# Appendix: The plateau between growth and coarsening, and the zero of the coarsening clock

## 1. Model, conventions and data

Langer–Schwartz and Kampmann–Wagner kinetics combine a mean-field growth law for spheres with a solute balance. Here that combination is applied to a model of Fe–1.4 at.% Cu aged at 773 K. Time $t$ is counted from the quench. The premises are:

- $N$ nuclei per unit volume appear at $t=0$, with a radius that is set to zero. No further nuclei form.
- The precipitates are pure solute with the same atomic volume $\Omega$ as the matrix. Concentrations $c$ are atomic fractions in a dilute matrix, $c\ll1$.
- Diffusion around each sphere is quasi-steady, and the precipitated volume fraction is small.
- The solubility at a sphere of radius $R$ follows the linear Gibbs–Thomson law $c_R=c_e(1+\ell/R)$, with $\ell=2\sigma\Omega/k_BT$ and $R\gg\ell$.

| Quantity | Value | Status |
|---|---|---|
| overall composition $c_0$ | 1.4 at.% | given |
| temperature $T$ | 773 K | given |
| solubility at a flat interface $c_e$ | 0.1 at.% | assumed |
| solute diffusivity $D$ | 10⁻¹⁹ m²/s | assumed |
| interface energy $\sigma$ | 0.3 J/m² | assumed |
| atomic volume $\Omega$ | 0.012 nm³ | assumed |
| particle density $N$ | 10²² m⁻³ | assumed |

All computed lengths and times below therefore belong to the model alloy.

The solute flux into a sphere is $4\pi RD(c-c_R)$ and supplies its volume gain $4\pi R^2\,dR/dt$. Hence

$$\frac{dR}{dt}=\frac{D}{R}\left(c-c_e-\frac{c_e\ell}{R}\right)=\frac{\kappa}{R}\left(\frac1{R^*}-\frac1R\right),\qquad \kappa=Dc_e\ell,\quad R^*=\frac{c_e\ell}{c-c_e}.$$

When the matrix has come down to $c_e$, the precipitated fraction is $\phi=c_0-c_e$, or 1.30 percent. Shared equally among $N$ spheres, it gives the radius

$$R_p=\left(\frac{3\phi}{4\pi N}\right)^{1/3},$$

which is 6.77 nm. The capillary length $\ell$ is 0.675 nm, so $\ell/R_p$ is 0.0996.

**The coarsening rate.** Multiplying the growth law by $3R^2$ gives $dR^3/dt=3\kappa(R/R^*-1)$. While the total precipitate volume is constant, the sum of this expression over all particles vanishes, and the mean radius $\bar R$ equals $R^*$. With $u=R/R^*$ the law becomes

$$\frac{d(u^3)}{d\ln R^{*3}}=\Gamma(u-1)-u^3,\qquad \Gamma=\frac{3\kappa}{dR^{*3}/dt}.$$

Lifshitz–Slyozov–Wagner (LSW) theory selects the value of $\Gamma$ for which the maximum of the right-hand side over $u$ is zero. This value is $\Gamma=27/4$, because

$$\tfrac{27}{4}(u-1)-u^3=-\left(u-\tfrac32\right)^2(u+3).$$

The coarsening rate is therefore

$$\frac{d\bar R^3}{dt}=K=\frac{4\kappa}{9},$$

and the LSW size distribution ends at $R=\tfrac32\bar R$. The time in which $\bar R^3$ gains the amount $R_p^3$ is

$$t_c=\frac{R_p^3}{K}=\frac{9R_p^3}{4\kappa},$$

which is 1.04 × 10⁷ s.

## 2. A wrong attempt

**The argument in this section is wrong, and so is its answer.** The question is how the mean radius evolves after the quench, and what it is after an ageing time of 4 × 10⁵ s.

> The mean radius obeys $d\bar R^3/dt=K$. At the quench the particles have no size, so $\bar R=0$ at $t=0$. Integration gives
>
> $$\int_0^{\bar R^3}d(\bar R'^3)=\int_0^tK\,dt'\quad\Longrightarrow\quad\bar R^3=Kt .$$
>
> After 4 × 10⁵ s the mean radius is 2.29 nm. The radius $R_p$ is reached at $t=t_c$, that is after 1.04 × 10⁷ s. The size rises as $t^{1/3}$ from the quench onwards, and there is no plateau.

## 3. The symptom

Counting the particles exposes the error. If the LSW law holds at the stated ageing time, then $R^*=\bar R$ and the matrix retains the excess $c_e\ell/\bar R$. The rest of the solute has precipitated, in the fraction $f=\phi-c_e\ell/\bar R$. Since no particle is larger than $\tfrac32\bar R$, the number density must exceed

$$\frac{f}{\frac{4\pi}{3}\left(\frac32\bar R\right)^3}=\frac{2f}{9\pi\bar R^3}.$$

With the radius from the wrong attempt this bound is 7.49 × 10²² m⁻³, which is 7.49 times the density of nuclei that ever formed. Coarsening removes particles and creates none, so the answer contradicts its own premises.

The alternative is to keep $N$ particles of about the stated size. Equal spheres of that radius hold the fraction $(\bar R/R_p)^3$ of the available solute, which is 3.86 percent. The matrix then keeps nearly its whole supersaturation, in conflict with the small excess $c_e\ell/\bar R$ that the LSW law requires.

## 4. The faulty line

The faulty line is the integral with both lower limits at zero. It starts the LSW clock at the quench.

The rate $K$ was obtained from $\bar R=R^*$, and that equality rests on a constant precipitate volume. Between the quench and the end of growth the precipitate volume rises from zero towards $\phi$, so the premise fails there. The particles are then fed by the supersaturated matrix and not by one another.

The difference in rate can be stated. With the capillary term dropped, a particle in the growth stage has $dR^3/dt=3DR(c-c_e)$. At half the plateau radius, $7/8$ of the supersaturation is still present, and this rate is 385 times $K$.

The integration has to begin at the onset of coarsening $t_0$, with the radius that growth has produced by then:

$$\bar R^3(t)=\bar R^3(t_0)+K(t-t_0),\qquad t\ge t_0 .$$

## 5. The mended derivation

**Growth.** Let all particles have the same radius $R=xR_p$. The solute balance gives $c-c_e=\phi(1-x^3)$. Without the capillary term the growth law reads

$$\frac{dx}{dt}=\frac{D\phi}{R_p^2}\,\frac{1-x^3}{x}.$$

Near $x=1$ the right-hand side is $-(3\phi D/R_p^2)(x-1)$ to first order. The radius thus relaxes to $R_p$ with the time constant

$$t_g=\frac{R_p^2}{3\phi D},$$

which is 1.18 × 10⁴ s. Integration from $x=0$ gives $t=t_g\,G(x)$ with

$$G(x)=-\ln(1-x)+\tfrac12\ln(1+x+x^2)-\sqrt3\left[\arctan\frac{2x+1}{\sqrt3}-\frac\pi6\right].$$

**Onset of coarsening.** Define the length

$$R^*_0=\frac{c_e\ell}{c_0-c_e},\qquad r=\frac{R^*_0}{R_p}.$$

$R^*_0$ is the critical radius that the linear Gibbs–Thomson law assigns to the initial matrix. Here it is 0.0519 nm. At this radius $\ell/R$ would be 13.0, outside the premise $R\gg\ell$, so $R^*_0$ serves as a measure of supersaturation and not as the size of a nucleus.

The onset $t_0$ is defined as the moment when the growth solution has lowered the excess $c-c_e$ to the capillary value $c_e\ell/R_p$. This means $\phi(1-x_0^3)=\phi r$, or

$$x_0=(1-r)^{1/3},\qquad t_0=t_g\,G(x_0).$$

For $r\ll1$, $G(x_0)$ approaches $\ln(3/r)+\tfrac12\ln3-\pi/(2\sqrt3)$. In the model alloy $t_0$ is 6.59 × 10⁴ s, or 5.61 relaxation times.

**Coarsening.** From $t_0$ onwards the rate is taken as $K$. The transient in which the size distribution acquires its LSW form is left out. With $\bar R(t_0)=x_0R_p$,

$$\bar R^3=R_p^3\left(1-r+\frac{t-t_0}{t_c}\right),\qquad t\ge t_0 .$$

**Separation of the stages.** Since $\kappa=Dc_e\ell=D\phi R^*_0$, the two characteristic times have the ratio

$$\frac{t_c}{t_g}=\frac{9R_p^3}{4D\phi R^*_0}\,\frac{3\phi D}{R_p^2}=\frac{27}{4}\,\frac{R_p}{R^*_0}.$$

The prefactor is the LSW constant $\Gamma$. In the model alloy $R_p/R^*_0$ is 130 and $t_c/t_g$ is 881.

The onset obeys $t_0/t_c=\tfrac{4}{27}\,r\,G(x_0)$. Because $G(x_0)$ grows as $\ln(1/r)$, this quotient tends to zero as $r\to0$. For $R_p\gg R^*_0$ there is thus an interval $t_0<t\ll t_c$ in which growth has ended and coarsening has barely changed the radius. This interval is the plateau. Over 10 percent of $t_c$ after the onset, the mean radius of the model alloy rises by 3.25 percent.

**When the stages overlap.** With the capillary term restored, equal spheres obey

$$\frac{dx}{dt}=\frac{D\phi}{R_p^2}\,\frac1x\left(1-x^3-\frac rx\right).$$

The capillary term divided by the growth drive is $r/(x-x^4)$. The denominator has its maximum $\tfrac34x_m$ at $x_m=4^{-1/3}$, so this quotient is nowhere smaller than $4r/(3x_m)$.

- For $r\ll1$ there is a range of sizes in which capillarity is a small correction. A stationary radius exists with $x^3=1-r$ to first order in $r$, in agreement with $x_0$.
- When $r$ is not small, capillarity competes with the growth drive at every size, and the stages overlap.
- For $R_p/R^*_0<4/(3x_m)$, which is 2.12, the bracket is negative for all $x$. Equal spheres then have no stationary radius and no plateau.

At this last limit $t_c/t_g$ still has the value 14.3. A ratio $t_c/t_g$ above one is therefore not sufficient for a plateau. The condition is $R_p\gg R^*_0$.

## 6. Size of the error in the model alloy

| Quantity | Clock from the quench (wrong) | Clock from the onset (mended) |
|---|---|---|
| time to reach $x_0R_p$ | 1.03 × 10⁷ s | 6.59 × 10⁴ s |
| mean radius after 4 × 10⁵ s | 2.29 nm | 6.83 nm |
| mean radius at $t/t_c$ = 10 | 14.6 nm | 15.1 nm |

The wrong clock delays the arrival at the plateau radius by a factor of 156. At the stated ageing time it makes the mean radius too small by a factor of 2.98.

For $t\ge t_0$ the mended and the wrong cubes differ by a constant:

$$\bar R^3_{\text{mended}}-\bar R^3_{\text{wrong}}=R_p^3\left(1-r-\frac{t_0}{t_c}\right).$$

The term $1-r$ is the particle volume that growth had already supplied. The term $t_0/t_c$, here 0.637 percent, is the coarsening wrongly credited to the growth stage. Most of the error thus comes from the missing initial volume.

The mean radius $\bar R$ is plotted below against the time since the quench for both clocks, with the growth solution used up to $t_0$ in the mended version; the model alloy has $c_0$ = 1.4 at.%, $T$ = 773 K and $N$ = 10²² m⁻³. The mended curve rises during growth, stays nearly flat from about $t_0$ until $t$ approaches $t_c$, and then rises again. The wrong curve climbs as $t^{1/3}$ throughout, without a plateau, and draws close to the mended one only well after $t_c$.

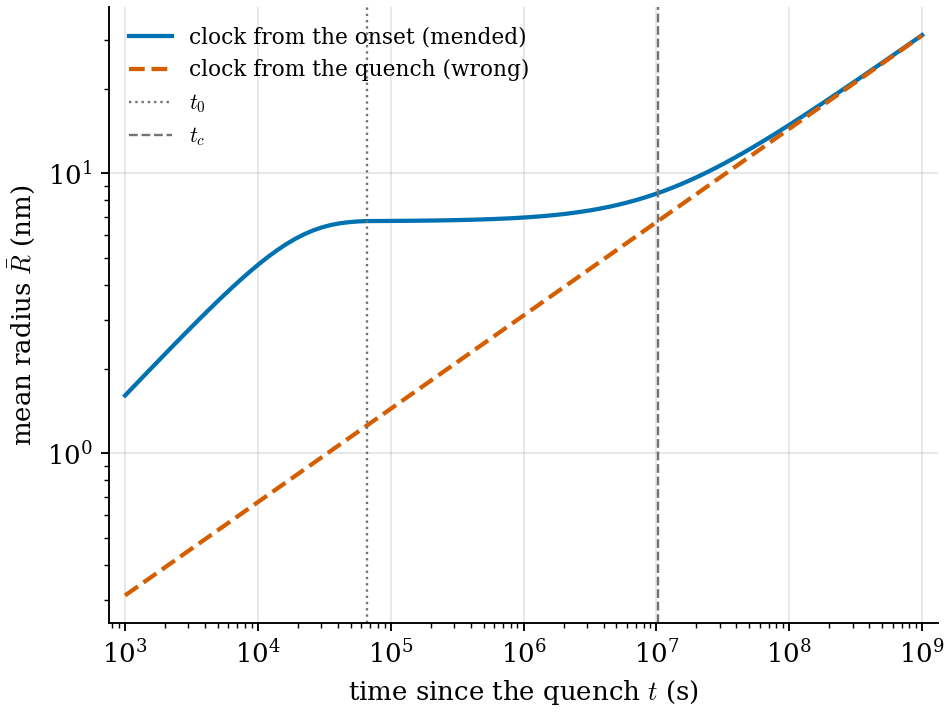

Because the difference is constant while both cubes increase, the relative error fades with time. At $t/t_c$ = 10 the wrong radius is too small by 3.09 percent. A plot of $\bar R^3$ against $t$ has the slope $K$ in both versions, so the slope does not reveal the slip. The intercept does: extrapolated back to the quench, the mended line meets the axis at $R_p^3(1-r-t_0/t_c)$, and the wrong line passes through the origin.